\subsection*{Premises and labels}

\textbf{Student.} Two electrons in a $\pi$ shell have four spatial products and four spin products. That makes sixteen functions. How can they shrink to ${}^3\Sigma^-$, ${}^1\Delta$ and ${}^1\Sigma^+$? And why should the spin decide a superscript that describes a reflection in space?

\textbf{Lecturer.} We shall derive both from three premises. First, the nuclei are fixed on the $z$ axis, and the electronic Hamiltonian $\hat H$ consists of kinetic and Coulomb energies, with no spin operators. Second, the wave function changes sign when the space and spin coordinates of two electrons are exchanged. Third, we work within one configuration: the space spanned by all Slater determinants with given shell occupations, built from one set of orthonormal orbitals. In cylindrical coordinates the orbitals of a shell are
\begin{equation}
u_\pm=\frac{f(\rho,z)}{\sqrt{2\pi}}\,e^{\pm i\lambda\varphi},
\label{eq:orb}
\end{equation}
with the same real $f$ for both signs. The values $\lambda=1,2$ define $\pi$ and $\delta$ shells. A $\sigma$ shell has $\lambda=0$ and a single orbital, $u_0$. With the spin functions $\alpha$ and $\beta$, shell $j$ contains $g_j=2$ spin orbitals if it is a $\sigma$ shell and $g_j=4$ otherwise. A determinant vanishes if two columns coincide and changes sign if two are exchanged, so occupations $n_j$ give
\begin{equation}
N_{\mathrm{det}}=\prod_j\binom{g_j}{n_j}
\label{eq:ndet}
\end{equation}
independent determinants. For $\pi^2$ that is six.

\textbf{Student.} Six determinants are not yet terms. Which operators supply the labels?

\textbf{Lecturer.} Measure angular momenta in units of $\hbar$. Axial symmetry makes $\hat H$ commute with $\hat L_z=-i\sum_k\partial/\partial\varphi_k$, whose eigenvalue is $M_L$. The values $\Lambda=|M_L|=0,1,2,3,4$ are written $\Sigma,\Pi,\Delta,\Phi,\Gamma$. Being free of spin, $\hat H$ commutes with all components of the total spin, so the $2S+1$ values of $M_S$ share one energy. It also commutes with the reflection $\hat R$ in the $xz$ plane, which we define to send every $\varphi_k$ to $-\varphi_k$ and to leave the spins alone. Then
\begin{equation}
\hat R u_\pm=u_\mp,\qquad \hat R u_0=u_0,\qquad \hat R^2=1,\qquad \hat R\hat L_z=-\hat L_z\hat R .
\label{eq:refl}
\end{equation}
These operators map each shell into itself, so they also commute with $\hat H$ restricted to the configuration.

\textbf{Student.} If $\hat R$ commutes with $\hat H$, I can give any state a sign. Why does a $\Delta$ term carry none?

\textbf{Lecturer.} By the last relation in \eqref{eq:refl}, $\hat R$ turns a state $\Psi$ with $M_L=\Lambda$ into one with $M_L=-\Lambda$ and the same energy. For $\Lambda>0$ the two are orthogonal. Both combinations $\Psi\pm\hat R\Psi$ then exist and are degenerate, and the sign does not distinguish two terms. For $\Lambda=0$ the reflection stays within $M_L=0$, where we can choose eigenfunctions with $\hat R=+1$ or $-1$ and no partner is required. These are $\Sigma^+$ and $\Sigma^-$. A term ${}^{2S+1}\Lambda$ therefore contains
\begin{equation}
g=(2S+1)(2-\delta_{\Lambda0})
\label{eq:deg}
\end{equation}
states, where $\delta_{\Lambda0}$ is 1 for $\Lambda=0$ and 0 otherwise.

\textbf{Student.} But you picked the $xz$ plane arbitrarily. Another plane might give another sign.

\textbf{Lecturer.} Reflection in the plane at azimuth $\chi$ sends $\varphi$ to $2\chi-\varphi$. That is $\hat R$ followed by a rotation through $2\chi$ about the axis. The rotation leaves a function with $M_L=0$ unchanged, so the sign is the same for every such plane.

For identical nuclei there is one more label. Inversion through the midpoint commutes with $\hat H$, and we take each shell to be even ($g$) or odd ($u$) under it. Every determinant of a configuration is then multiplied by the same product of orbital parities. All its terms are $g$ if the number of electrons in odd orbitals is even, and $u$ if that number is odd.

\subsection*{Removing the filled shells}

\textbf{Student.} You speak of two electrons, yet antisymmetry involves all of them. What entitles you to drop the rest?

\textbf{Lecturer.} A joining rule. Write $|abc\cdots|$ for the normalised determinant with columns $a,b,c,\dots$; an orbital with a bar has spin $\beta$, and one without has spin $\alpha$. Take two groups of electrons in different shells. Join a determinant of the first group to one of the second by listing their columns in succession, and extend this operation linearly. The joined determinants run once through the determinants of the combined configuration.

Now $\hat L_z$ and the spin components are sums of operators acting on one column at a time, so on a joined function they act as sums over the two groups. Reflection and inversion act on all columns together, so they act as products. Hence the values of $M_L$ add, the spins couple to $S=|S_1-S_2|,\dots,S_1+S_2$ by the addition theorem for angular momenta, and reflection eigenvalues and parities multiply.

Apply this to a filled shell, $|u_+\bar u_+u_-\bar u_-|$, which has $M_L=M_S=0$. The raising operator $\hat S_+$ annihilates it, because changing a $\beta$ into an $\alpha$ duplicates a column. The identity
\begin{equation}
\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)
\label{eq:s2}
\end{equation}
then gives $S=0$. Reflection exchanges two pairs of columns and gives $(-1)^2=+1$. For $|u_0\bar u_0|$ the spin argument is the same and reflection changes nothing. Each filled shell holds an even number of electrons, so its parity is even. It is thus ${}^1\Sigma^+$, or ${}^1\Sigma_g^+$ for identical nuclei, and joining it changes no label.

\subsection*{Two electrons in the same shell}

\textbf{Student.} Then return to my sixteen functions. Which ones survive?

\textbf{Lecturer.} Sort space and spin separately by their behaviour under exchange. The spin functions are
\begin{equation}
\begin{aligned}
S=1:&\quad \alpha(1)\alpha(2),\quad \frac{\alpha(1)\beta(2)+\beta(1)\alpha(2)}{\sqrt2},\quad \beta(1)\beta(2),\\
S=0:&\quad \frac{\alpha(1)\beta(2)-\beta(1)\alpha(2)}{\sqrt2}.
\end{aligned}
\label{eq:spin}
\end{equation}
The triplet is symmetric and needs an antisymmetric spatial factor. The singlet is antisymmetric and needs a symmetric one. For any $\lambda\ge1$ the four spatial products can be combined into the orthonormal functions
\begin{equation}
\begin{aligned}
F_{\pm2\lambda}&=u_\pm(1)u_\pm(2),\\
F_s&=\frac{u_+(1)u_-(2)+u_-(1)u_+(2)}{\sqrt2}
=\frac{f(1)f(2)}{\sqrt2\,\pi}\cos\lambda(\varphi_1-\varphi_2),\\
F_a&=\frac{u_+(1)u_-(2)-u_-(1)u_+(2)}{\sqrt2}
=\frac{i f(1)f(2)}{\sqrt2\,\pi}\sin\lambda(\varphi_1-\varphi_2).
\end{aligned}
\label{eq:space}
\end{equation}
The pair $F_{\pm2\lambda}$ has $M_L=\pm2\lambda$ and is symmetric, so it forms a singlet with $\Lambda=2\lambda$. The other two have $M_L=0$. The symmetric $F_s$ takes the singlet, and the antisymmetric $F_a$ takes the triplet.

\textbf{Student.} So far you have used exchange. Reflection is a different operation.

\textbf{Lecturer.} On $F_s$ and $F_a$ the two act alike. Let $\hat P_{12}$ exchange the spatial coordinates. It leaves $f(1)f(2)$ unchanged and reverses $\varphi_1-\varphi_2$, and so does $\hat R$. The cosine is even and the sine is odd, so
\begin{equation}
\hat RF_s=\hat P_{12}F_s=F_s,\qquad \hat RF_a=\hat P_{12}F_a=-F_a .
\label{eq:lock}
\end{equation}
The spin fixes the exchange sign, and the exchange sign here equals the reflection sign. Setting $\lambda=1$ and $\lambda=2$ gives
\begin{equation}
\pi^2\to{}^3\Sigma^-,\ {}^1\Delta,\ {}^1\Sigma^+;\qquad
\delta^2\to{}^3\Sigma^-,\ {}^1\Gamma,\ {}^1\Sigma^+ .
\label{eq:equiv}
\end{equation}
Each list has $3+2+1=6$ states. Your other ten functions are the $3\times3$ products of symmetric factors and the one product of antisymmetric factors. They are symmetric under the full exchange, and the second premise excludes them.

\textbf{Student.} Suppose I define $u_-$ with an extra minus sign, so that $\hat Ru_\pm=-u_\mp$. Does your $\Sigma^-$ become $\Sigma^+$?

\textbf{Lecturer.} Every product in $F_s$ and $F_a$ contains $u_-$ once. Your choice multiplies each function by $-1$ as a whole, and a constant factor does not change an eigenvalue.

\subsection*{Two different $\pi$ shells}

\textbf{Student.} Then I would conclude that a triplet $\Sigma$ term made from two $\pi$ electrons must be $\Sigma^-$.

\textbf{Lecturer.} Equation \eqref{eq:lock} needed the same $f$ for both electrons. Take a second shell $\pi'$ with orbitals $w_\pm$ of the form \eqref{eq:orb}, orthogonal to $u_\pm$. With electron 1 in the first shell and electron 2 in the second, form
\begin{equation}
G_{\pm2}=u_\pm(1)w_\pm(2),\qquad
G_0^{\pm}=\frac{u_+(1)w_-(2)\pm u_-(1)w_+(2)}{\sqrt2}.
\label{eq:G}
\end{equation}
The first pair has $M_L=\pm2$. The second has $M_L=0$, and \eqref{eq:refl} gives $\hat RG_0^\pm=\pm G_0^\pm$. For each of these four functions, $\hat P_{12}G$ has electron 1 in the second shell and is orthogonal to all four. Both combinations
\begin{equation}
\frac{1+\hat P_{12}}{\sqrt2}\,G\quad\text{(singlet)},\qquad
\frac{1-\hat P_{12}}{\sqrt2}\,G\quad\text{(triplet)}
\label{eq:proj}
\end{equation}
are therefore normalised and nonzero. Since $\hat P_{12}$ commutes with $\hat L_z$ and $\hat R$, they keep the labels of $G$. Every spatial type occurs with both spins:
\begin{equation}
\pi\pi'\to{}^1\Sigma^+,\ {}^3\Sigma^+,\ {}^1\Sigma^-,\ {}^3\Sigma^-,\ {}^1\Delta,\ {}^3\Delta .
\label{eq:pipi}
\end{equation}

\textbf{Student.} If I put $w_\pm=u_\pm$ in your functions, three of those terms had better disappear.

\textbf{Lecturer.} They do. The functions $G_{\pm2}$ and $G_0^+$ become symmetric, so their triplet combinations vanish. The function $G_0^-$ becomes antisymmetric, so its singlet combination vanishes. We lose ${}^3\Delta$, ${}^3\Sigma^+$ and ${}^1\Sigma^-$, which hold $6+3+1=10$ states, and recover the $\pi^2$ list.

\textbf{Student.} For $\pi^3\pi'$ I could replace three electrons by one hole. But that hides a determinant, and a hidden sign could interchange $\Sigma^+$ and $\Sigma^-$.

\textbf{Lecturer.} Then write out all four determinants of $\pi^3$:
\begin{equation}
T_\pm^{\alpha}=|u_\pm\bar u_\pm u_\mp|,\qquad
T_\pm^{\beta}=|u_\pm\bar u_\pm\bar u_\mp| .
\label{eq:hole}
\end{equation}
They have $M_L=\pm(1+1-1)=\pm1$, with $M_S=1/2$ for superscript $\alpha$ and $M_S=-1/2$ for $\beta$. Reflection interchanges the subscripts and requires no reordering of columns. Flipping a spin in the doubly occupied orbital duplicates a column, so the spin ladder operators act through the third column. Thus
\begin{equation}
\hat RT_\pm^{\alpha}=T_\mp^{\alpha},\qquad
\hat RT_\pm^{\beta}=T_\mp^{\beta},\qquad
\hat S_-T_\pm^{\alpha}=T_\pm^{\beta},\qquad
\hat S_+T_\pm^{\beta}=T_\pm^{\alpha}.
\label{eq:holeop}
\end{equation}
These are the relations obeyed by the four spin orbitals $u_\pm\alpha$ and $u_\pm\beta$, signs included. The parity is also that of one electron, because $(\pm1)^3=\pm1$. The joining rule uses nothing but the action of these operators on each group. Consequently $\pi^3\pi'$ has the same six terms as $\pi\pi'$ in \eqref{eq:pipi}.

\subsection*{Three electrons: $\sigma\pi^2$}

\textbf{Student.} With three open-shell electrons I cannot use the symmetric and antisymmetric spin factors of \eqref{eq:spin} for the whole function. Does the method stop here?

\textbf{Lecturer.} Use them for the $\pi^2$ pair, and join the $\sigma$ electron afterwards. It has $M_L=0$, reflection eigenvalue $+1$ and spin $1/2$. It leaves $\Lambda$ and the reflection sign of each parent term unchanged, turns $S=1$ into $S=3/2$ and $1/2$, and turns $S=0$ into $1/2$. The parent ${}^3\Sigma^-$ gives two terms and each singlet gives one:
\begin{equation}
\sigma\pi^2\to{}^4\Sigma^-,\ {}^2\Sigma^-,\ {}^2\Delta,\ {}^2\Sigma^+ .
\label{eq:spp}
\end{equation}

\textbf{Student.} Two doublets with the same orbitals and opposite signs? I want to see them as determinants.

\textbf{Lecturer.} The determinants with $M_L=0$ and $M_S=1/2$ are
\begin{equation}
D_1=|\bar u_0u_+u_-|,\qquad D_2=|u_0\bar u_+u_-|,\qquad D_3=|u_0u_+\bar u_-| .
\end{equation}
The operator $\hat S_+$ turns each into $|u_0u_+u_-|$, and $\hat S_-$ turns that into $D_1+D_2+D_3$. Equation \eqref{eq:s2} gives
\begin{equation}
\hat S^2D_j=\tfrac34D_j+D_1+D_2+D_3 .
\end{equation}
After a reflection, one exchange of the last two columns restores the orbital order, so
\begin{equation}
\hat RD_1=-D_1,\qquad \hat RD_2=-D_3,\qquad \hat RD_3=-D_2 .
\end{equation}
The sum of the three has $S(S+1)=15/4$, and any combination whose coefficients add to zero has $S(S+1)=3/4$. The orthonormal eigenfunctions of both operators are
\begin{equation}
\begin{aligned}
{}^4\Sigma^-:&\quad (D_1+D_2+D_3)/\sqrt3,\\
{}^2\Sigma^-:&\quad (2D_1-D_2-D_3)/\sqrt6,\\
{}^2\Sigma^+:&\quad (D_3-D_2)/\sqrt2 .
\end{aligned}
\end{equation}
Reflection reverses the first two and leaves the third unchanged. The remaining doublet, ${}^2\Delta$, has the $M_S=1/2$ components $|u_0u_\pm\bar u_\pm|$.

\subsection*{Completeness}

\textbf{Student.} How do I know that no term is missing?

\textbf{Lecturer.} The term functions are orthonormal combinations of the determinants. They span the configuration if and only if their number equals its dimension, so a complete list satisfies
\begin{equation}
\sum_{\text{terms}}(2S+1)(2-\delta_{\Lambda0})=\prod_j\binom{g_j}{n_j}.
\label{eq:count}
\end{equation}
Evaluate the two sides with \eqref{eq:deg} and \eqref{eq:ndet}, taking the terms in the order listed above:
\begin{equation}
\begin{array}{lll}
\text{configuration}&\text{states in terms}&\text{determinants}\\ \hline
\pi^2,\ \delta^2&3+2+1=6&\binom42=6\\[3pt]
\pi\pi'&1+3+1+3+2+6=16&\binom41\binom41=16\\[3pt]
\pi^3\pi'&1+3+1+3+2+6=16&\binom43\binom41=16\\[3pt]
\sigma\pi^2&4+2+4+2=12&\binom21\binom42=12
\end{array}
\end{equation}

\textbf{Student.} That count would come out the same with every reflection sign wrong.

\textbf{Lecturer.} Yes, because \eqref{eq:deg} does not contain the sign. The count proves completeness, and the signs were proved by applying $\hat R$. Notice also that no symbol occurs twice in any one list. Since $\hat H$ does not connect functions with different symmetry labels, our functions already diagonalise it within each configuration.

\subsection*{The energies of $\pi^2$}

\textbf{Student.} The labels do not tell me which term is lowest. Do you need Hund's rule as a further premise?

\textbf{Lecturer.} We can calculate the order. By the Slater--Condon rules for orthonormal orbitals, the filled shells contribute a constant energy and a Coulomb and exchange field acting on each open-shell electron. This field is independent of spin and has the axial and reflection symmetry of the filled shells. All four $\pi$ spin orbitals thus have the same one-electron energy. Everything except the repulsion of the two open-shell electrons adds up to a constant $E_0$ common to the three terms.

That repulsion is $\kappa/r_{12}$, with $\kappa=e^2/(4\pi\varepsilon_0)$ in SI units. Define the overlap density $n=u_-^*u_+$ and the integrals
\begin{equation}
\begin{aligned}
J&=\kappa\iint\frac{|u_+(1)|^2\,|u_+(2)|^2}{r_{12}}\,d^3r_1\,d^3r_2,\\
K&=\kappa\iint\frac{n^*(1)\,n(2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{aligned}
\label{eq:JK}
\end{equation}
Because $|u_+|^2=|u_-|^2$, each of the four spatial products has mean repulsion $J$. The matrix element between $u_+(1)u_-(2)$ and $u_-(1)u_+(2)$ is $K$, which is real, as exchanging the integration variables shows. In the expectation value for $F_s$ or $F_a$, the two direct terms contribute $J/2$ each and the two cross terms contribute $\pm K/2$ each. Hence
\begin{equation}
\begin{aligned}
E({}^3\Sigma^-)&=E_0+J-K,\\
E({}^1\Delta)&=E_0+J,\\
E({}^1\Sigma^+)&=E_0+J+K .
\end{aligned}
\label{eq:energies}
\end{equation}

\textbf{Student.} The integrand of $K$ oscillates with $\varphi_1-\varphi_2$. Why should $K$ be positive?

\textbf{Lecturer.} Define $\tilde n(\mathbf k)=\int n\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The Fourier transform of $1/r$ is $4\pi/k^2$, so the convolution theorem and Parseval's theorem give
\begin{equation}
K=\kappa\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde n(\mathbf k)|^2>0 .
\label{eq:Kpos}
\end{equation}
The inequality is strict because $n$ does not vanish identically. Under our premises ${}^3\Sigma^-$ is lowest, ${}^1\Delta$ lies $K$ above it, and ${}^1\Sigma^+$ lies a further $K$ above ${}^1\Delta$.

\subsection*{A model of O$_2$: the X, a and b states}

\textbf{Student.} Symmetry gives no value for $K$. What must we assume to get one for O$_2$?

\textbf{Lecturer.} A configuration and an orbital. Our model has identical nuclei at $z=\pm d$ and sixteen electrons. Assume that fourteen of them fill five $\sigma$ shells and one $\pi_u$ shell, and that two occupy a $\pi_g$ shell, which is orthogonal to the others by symmetry. All terms are then $g$. We label the lowest term X, and the higher terms of different multiplicity a and b in order of energy. Equations \eqref{eq:equiv} and \eqref{eq:energies} give $\mathrm X\,{}^3\Sigma_g^-$, $\mathrm a\,{}^1\Delta_g$ and $\mathrm b\,{}^1\Sigma_g^+$.

For the orbital, assume the difference of two Gaussian $p$ functions of width $\ell$, one on each nucleus:
\begin{equation}
\begin{aligned}
u_\pm&=\frac{x\pm iy}{\sqrt\pi\,\ell^2}\,e^{-\rho^2/2\ell^2}\,h(z),\\
h(z)&=\frac{e^{-(z-d)^2/2\ell^2}-e^{-(z+d)^2/2\ell^2}}{\sqrt{2\sqrt\pi\,\ell\,(1-s)}} .
\end{aligned}
\label{eq:model}
\end{equation}
Here $s=e^{-\gamma^2}$, with $\gamma=d/\ell$, is the overlap of the two normalised $p$ functions. The transverse factor and $h$ are separately normalised.

\textbf{Student.} A difference of two functions looks odd under inversion.

\textbf{Lecturer.} The factor $h$ is odd, but so is $x\pm iy$, and their product is even. Now transform
\begin{equation}
n=\frac{(x+iy)^2}{\pi\ell^4}\,e^{-\rho^2/\ell^2}\,h(z)^2 .
\end{equation}
In the plane, $e^{-\rho^2/\ell^2}$ becomes $\pi\ell^2e^{-k_\perp^2\ell^2/4}$, with $k_\perp^2=k_x^2+k_y^2$, and each factor $x+iy$ becomes $i(\partial/\partial k_x+i\,\partial/\partial k_y)$. Along the axis, $h^2$ is a sum of three Gaussians centred at $d$, $-d$ and $0$, with weights in the ratio $1:1:-2s$. Together they give
\begin{equation}
\tilde n=-\frac{\ell^2}{4}(k_x+ik_y)^2\,e^{-k^2\ell^2/4}\,\frac{\cos k_zd-s}{1-s}.
\end{equation}
Insert this in \eqref{eq:Kpos} and put $\xi=k_\perp\ell$ and $\eta=k_z\ell$. The azimuth of $\mathbf k$ gives $2\pi$, and the integrand is even in $\eta$, so
\begin{equation}
K=\frac{\kappa}{8\pi\ell}\int_0^\infty d\eta\int_0^\infty d\xi\,
\frac{\xi^5e^{-(\xi^2+\eta^2)/2}}{\xi^2+\eta^2}
\left(\frac{\cos\gamma\eta-s}{1-s}\right)^2 .
\label{eq:K2}
\end{equation}
To separate the variables, use the first of the following integrals with $q^2=\xi^2+\eta^2$. The other two then perform the $\xi$ and $\eta$ integrations:
\begin{equation}
\begin{aligned}
\int_0^1t^{-3}e^{-q^2/2t^2}\,dt&=\frac{e^{-q^2/2}}{q^2},\\
\int_0^\infty\xi^5e^{-\xi^2/2t^2}\,d\xi&=8t^6,\\
\int_0^\infty e^{-\eta^2/2t^2}\cos c\eta\,d\eta&=\sqrt{\frac\pi2}\;t\,e^{-c^2t^2/2}.
\end{aligned}
\end{equation}
We need $c=0$, $\gamma$ and $2\gamma$, because $(\cos\gamma\eta-s)^2=\tfrac12+s^2+\tfrac12\cos2\gamma\eta-2s\cos\gamma\eta$. The result is $K=C\kappa/\ell$, with
\begin{equation}
C=\frac{1}{\sqrt{2\pi}\,(1-s)^2}\int_0^1t^4
\left[\tfrac12+s^2+\tfrac12e^{-2\gamma^2t^2}-2s\,e^{-\gamma^2t^2/2}\right]dt .
\label{eq:C}
\end{equation}

Take an assumed internuclear distance $2d=1.2$~\AA{} and an assumed width $\ell=0.5$~\AA. Then $\gamma=1.20$, $s=0.237$ and $\kappa/\ell=28.8$~eV. Numerical integration of \eqref{eq:C} gives $C=0.0477$, so $K=1.37$~eV. The six determinants of $\pi_g^2$ form three levels:
\begin{center}
\begin{tabular}{lccc}
term & spatial function & states & energy above X (eV)\\ \hline
$\mathrm X\,{}^3\Sigma_g^-$ & $F_a$ & 3 & 0\\
$\mathrm a\,{}^1\Delta_g$ & $F_{\pm2}$ & 2 & 1.37\\
$\mathrm b\,{}^1\Sigma_g^+$ & $F_s$ & 1 & 2.75
\end{tabular}
\end{center}

\textbf{Student.} Those energies depend on a width that you chose. What survives if I choose another?

\textbf{Lecturer.} The two energies belong to the model and change with its assumed parameters. The term symbols and degeneracies follow from the configuration, antisymmetry and the symmetry of a spin-free Hamiltonian with fixed nuclei. The order X, a, b and the ratio $(E_{\mathrm b}-E_{\mathrm X})/(E_{\mathrm a}-E_{\mathrm X})=2$ follow from \eqref{eq:energies} and \eqref{eq:Kpos}. They hold for any $\pi_g$ orbital with finite energy integrals, provided that the three terms are described by the single configuration $\pi_g^2$, with the same orbitals at the same internuclear distance.

The plot below shows the energies of a and b above X, calculated from \eqref{eq:C} as functions of the width $\ell$ at fixed $2d=1.2$~\AA, with our assumed $\ell=0.5$~\AA{} marked. Both energies fall as the orbital spreads out, but at every width X is lowest and b lies twice as far above it as a does.

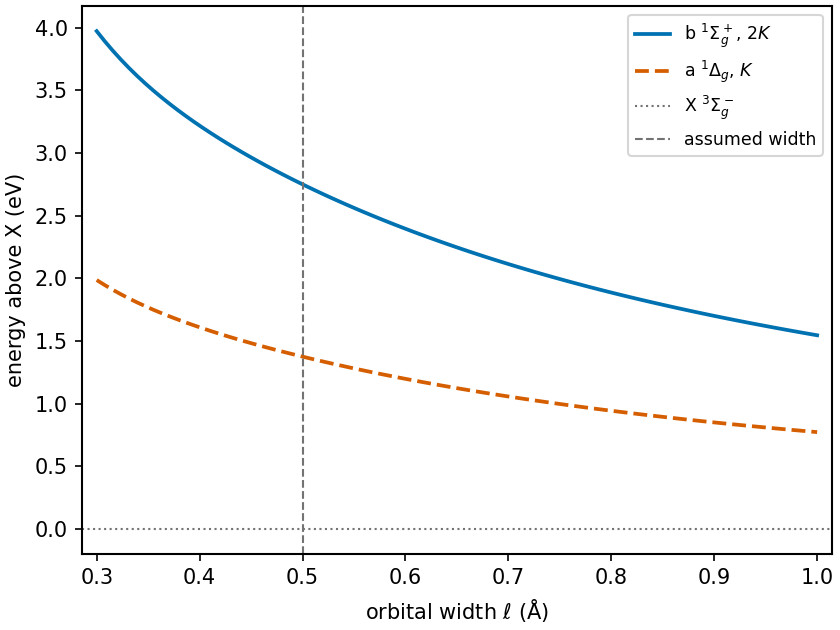

